# How the exchange of a donor pair responds to separation, radius and screening

**Lecturer:** Model an arsenic pair in silicon by two hydrogenic donors, $R$ = 12 nm apart, with one electron each. The premises are a single valley, an isotropic mass $m^*$, Coulomb forces screened by a constant $\varepsilon=\varepsilon_r\varepsilon_0$, and no magnetic field. The Bohr radius and the energy unit are

$$a=\frac{4\pi\varepsilon\hbar^2}{m^*e^2},\qquad E_a=\frac{e^2}{4\pi\varepsilon a}.$$

We take $\varepsilon_r$ = 11.7 (compiled room-temperature value, Ioffe Institute) and treat the radius as a fit parameter with the assumed value $a$ = 1.5 nm, so the results are the model's. Define $J=E_T-E_S$, the lowest triplet energy minus the lowest singlet energy, and work to leading order in large $x=R/a$. What happens to $J$ if the fitted radius is made smaller?

**Student:** It rises. Exchange is a Coulomb effect, and $E_a$ grows as $a$ shrinks.

**Lecturer:** That is one factor. To trade places, each electron must also cross the distance $R$ on an orbital tail that falls as $e^{-r/a}$. Two crossings give $e^{-2x}$, which drops as $a$ shrinks. To weigh the two effects we need the whole dependence on $x$.

## The flux through the exchange surface

**Lecturer:** Measure lengths in $a$ and energies in $E_a$. Put donors A and B on the axis at $z=-b$ and $z=+b$, with $b=x/2$, and call the transverse positions of the electrons $\boldsymbol\rho_1$ and $\boldsymbol\rho_2$. Write the singlet and triplet orbital functions as $\Psi_{S,T}=(\Psi\pm P\Psi)/\sqrt2$. Here $\Psi$ is normalised, with electron 1 on A and electron 2 on B, and $P$ interchanges the electrons.

Multiply the Schrödinger equation of each state by the other state, subtract, and integrate over the half-space $z_1<z_2$. Since $\Psi$ is concentrated there, the integral of $\Psi_S\Psi_T$ is $1/2$. Green's theorem leaves a flux through the surface $z_1=z_2=z$:

$$\frac{J}{E_a}=-2\int P\Psi\,\partial_n\Psi\,d\Sigma,$$

with $\partial_n=(\partial_{z_1}-\partial_{z_2})/\sqrt2$ and $d\Sigma=\sqrt2\,dz\,d^2\rho_1\,d^2\rho_2$.

**Student:** Then why not insert a product of two orbitals $\phi=e^{-r}/\sqrt\pi$ and finish?

**Lecturer:** The product omits the repulsion of the passing electrons and the attraction of each to the other donor. Write $\Psi=\phi_A(\mathbf r_1)\phi_B(\mathbf r_2)\chi$ instead. The orbitals vary over unit length, while the correlation factor $\chi$ varies over lengths that grow with $x$. At leading order we therefore keep the first axial derivatives of $\chi$ and use the energy of two isolated donors. Near the axis this gives

$$(\partial_{z_1}-\partial_{z_2})\chi=-V\chi,$$

$$V=-\frac1{b-z_1}-\frac1{b+z_2}+\frac1{\sqrt{(z_1-z_2)^2+\rho^2}}+\frac1{2b},$$

where $\rho=|\boldsymbol\rho_1-\boldsymbol\rho_2|$ and the last term is the repulsion of the ions. We set $\chi=1$ when either electron is at its own donor, because the other then sees a neutral object.

Integrate along $z_1=z-s$, $z_2=z+s$, from $s=b-|z|$ to $s=0$. With $u=|z|/b$ and $\rho\ll b(1-u)$, the surface value is

$$\ln\chi=\ln\frac{4}{1+u}-\frac12\ln\frac{4b(1-u)}{\rho}-\frac{1-u}{2},\qquad \chi^2=\frac{4\rho\,e^{u-1}}{b(1+u)^2(1-u)}.$$

On the surface, each electron contributes $\phi_A\phi_B=\pi^{-1}\exp(-x-\rho_i^2/w^2)$ with $w^2=b(1-u^2)$. To leading order $\partial_n\Psi=-\sqrt2\,\Psi$, so

$$\frac{J}{E_a}=\frac{4e^{-2x}}{\pi^2}\int_{-b}^{b}dz\int d^2\rho_1\,d^2\rho_2\;\chi^2\,e^{-(\rho_1^2+\rho_2^2)/w^2}.$$

The transverse integral of $\rho$ times the Gaussian is $\pi^2\sqrt{\pi/2}\,w^5$. The length of the axial range cancels the $1/b$ in $\chi^2$, and $w^5$ supplies $x^{5/2}$. The result is the Herring–Flicker formula,

$$J=C\,\frac{e^2}{4\pi\varepsilon a}\left(\frac Ra\right)^{5/2}e^{-2R/a},\qquad C=4\sqrt\pi\int_0^1e^{u-1}(1-u)^{3/2}(1+u)^{1/2}\,du.$$

The integral gives $C$ = 1.637, so the singlet lies lower. Our pair has $x$ = 8.0 and $E_a$ = 82.0 meV, hence $J$ = 0.00274 meV, or $J/h$ = 661 MHz.

## Predicting the changes

**Student:** The prefactor goes as $a^{-7/2}$, which helps my argument. Why should the exponential win?

**Lecturer:** Take the logarithmic differential:

$$d\ln J=d\ln E_a-K\,d\ln x,\qquad K=2x-\tfrac52.$$

Here $K$ = 13.5, so a fractional change of $x$ counts that many times as much as the same fractional change of $E_a$. For a parameter $p$, define the slope $\sigma=d\ln J/d\ln p$. Multiplying $p$ by a factor $f$ close to 1 should then multiply $J$ by about $f^\sigma$.

For the radius at fixed $\varepsilon$ and $R$, both $E_a$ and $x$ go as $1/a$. Thus $\sigma=K-1=2x-7/2$, which is positive for $x>7/4$. A smaller radius lowers $J$, and a factor of 0.95 should roughly halve it.

**Student:** But $\varepsilon$ and $m^*$ fix $a$. How can you change it alone?

**Lecturer:** In this model, refitting $a$ at fixed $\varepsilon$ means refitting the mass. That step takes $m^*$ from 0.413 to 0.434 free-electron masses. Now try the separation.

**Student:** Moving the donors apart leaves $E_a$ alone, so $\sigma=-K$, and a factor of 1.05 should also roughly halve $J$. Stronger screening must lower $J$ too, since $\varepsilon$ stands in the denominator.

**Lecturer:** That depends on what you hold fixed. At fixed $a$, which requires $m^*\propto\varepsilon$, you are right and $\sigma=-1$. At fixed $m^*$ the orbitals expand as $a\propto\varepsilon$, so $E_a\propto\varepsilon^{-2}$ and $x\propto\varepsilon^{-1}$. Then $\sigma=K-2$, and stronger screening raises the exchange of our pair.

**Student:** Is there any change for which my first argument holds?

**Lecturer:** Shrink $R$ and $a$ together at fixed $\varepsilon$. Then $x$ stays the same, $\sigma=-1$, and $J$ rises with $E_a$.

## Calculating the changes

**Lecturer:** Mark the changed values with a prime and put $y=x'/x$. The formula gives

$$\frac{J'}{J}=\frac{E_a'}{E_a}\,y^{5/2}e^{-2x(y-1)}.$$

| Multiplied by $f$ | Held fixed | $f$ | $\sigma$ | Predicted $f^\sigma$ | Calculated $J'/J$ | $J'/h$ (MHz) |
|---|---|---|---|---|---|---|
| $a$ | $R$, $\varepsilon$ | 0.95 | 12.5 | 0.527 | 0.516 | 341 |
| $R$ | $a$, $\varepsilon$ | 1.05 | -13.5 | 0.518 | 0.508 | 336 |
| $\varepsilon$ | $R$, $a$ | 1.05 | −1 | 0.952 | 0.952 | 630 |
| $\varepsilon$ | $R$, $m^*$ | 1.05 | 11.5 | 1.75 | 1.72 | 1138 |
| $R$ and $a$ | $\varepsilon$ | 0.95 | −1 | 1.05 | 1.05 | 696 |

**Student:** The signs agree, but wherever $x$ changes the prediction is too high, whether $J$ rises or falls. Is that an accident?

**Lecturer:** No. The prediction equals $(E_a'/E_a)\,y^{-K}$, so

$$\frac{J'/J}{f^\sigma}=\exp\left[-2x\,(y-1-\ln y)\right].$$

Since $\ln y<y-1$ for every positive $y\ne1$, the calculated value lies below the prediction on both sides of $y=1$.

To carry the comparison in the table over a range of $f$, we plot $J'/J$ on a logarithmic axis, starting each change from our pair with $R$ = 12 nm, $a$ = 1.5 nm and $\varepsilon_r$ = 11.7. The exchange climbs steeply with the radius, or with the screening at fixed $m^*$, and falls steeply with the separation, while the two changes that keep $x$ fixed share the nearly flat curve $1/f$. For the separation we also draw the prediction $f^\sigma$, which touches the calculated curve at $f=1$ and lies above it on both sides.

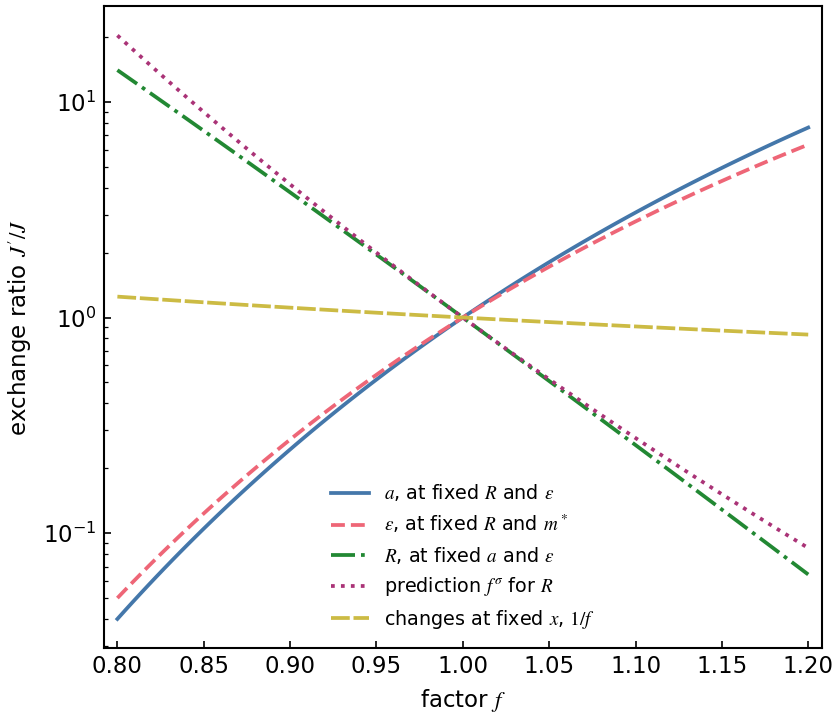

**Student:** Then I can undo the smaller radius, $a'$ = 1.425 nm, by shrinking the separation in proportion, to 11.40 nm.

**Lecturer:** The last row shows that this overshoots by $1/f$. Restoring $J$ requires $y^{5/2}e^{-2x(y-1)}=f$, with the new separation $R'=fyR$. The slope predicts $y\approx f^{-1/K}$, or $R'$ = 11.44 nm. Solving the equation gives 11.44 nm.

**Student:** With the same $J$, does the new pair also respond to a displacement in the same way?

**Lecturer:** No. The fractional loss of exchange per unit of added distance is

$$-\frac{\partial\ln J}{\partial R}=\frac2a-\frac5{2R}.$$

It is 1.125 per nm for the original pair and 1.185 per nm for the new one. At equal exchange, the pair with the smaller radius is the more sensitive to a given error in placement.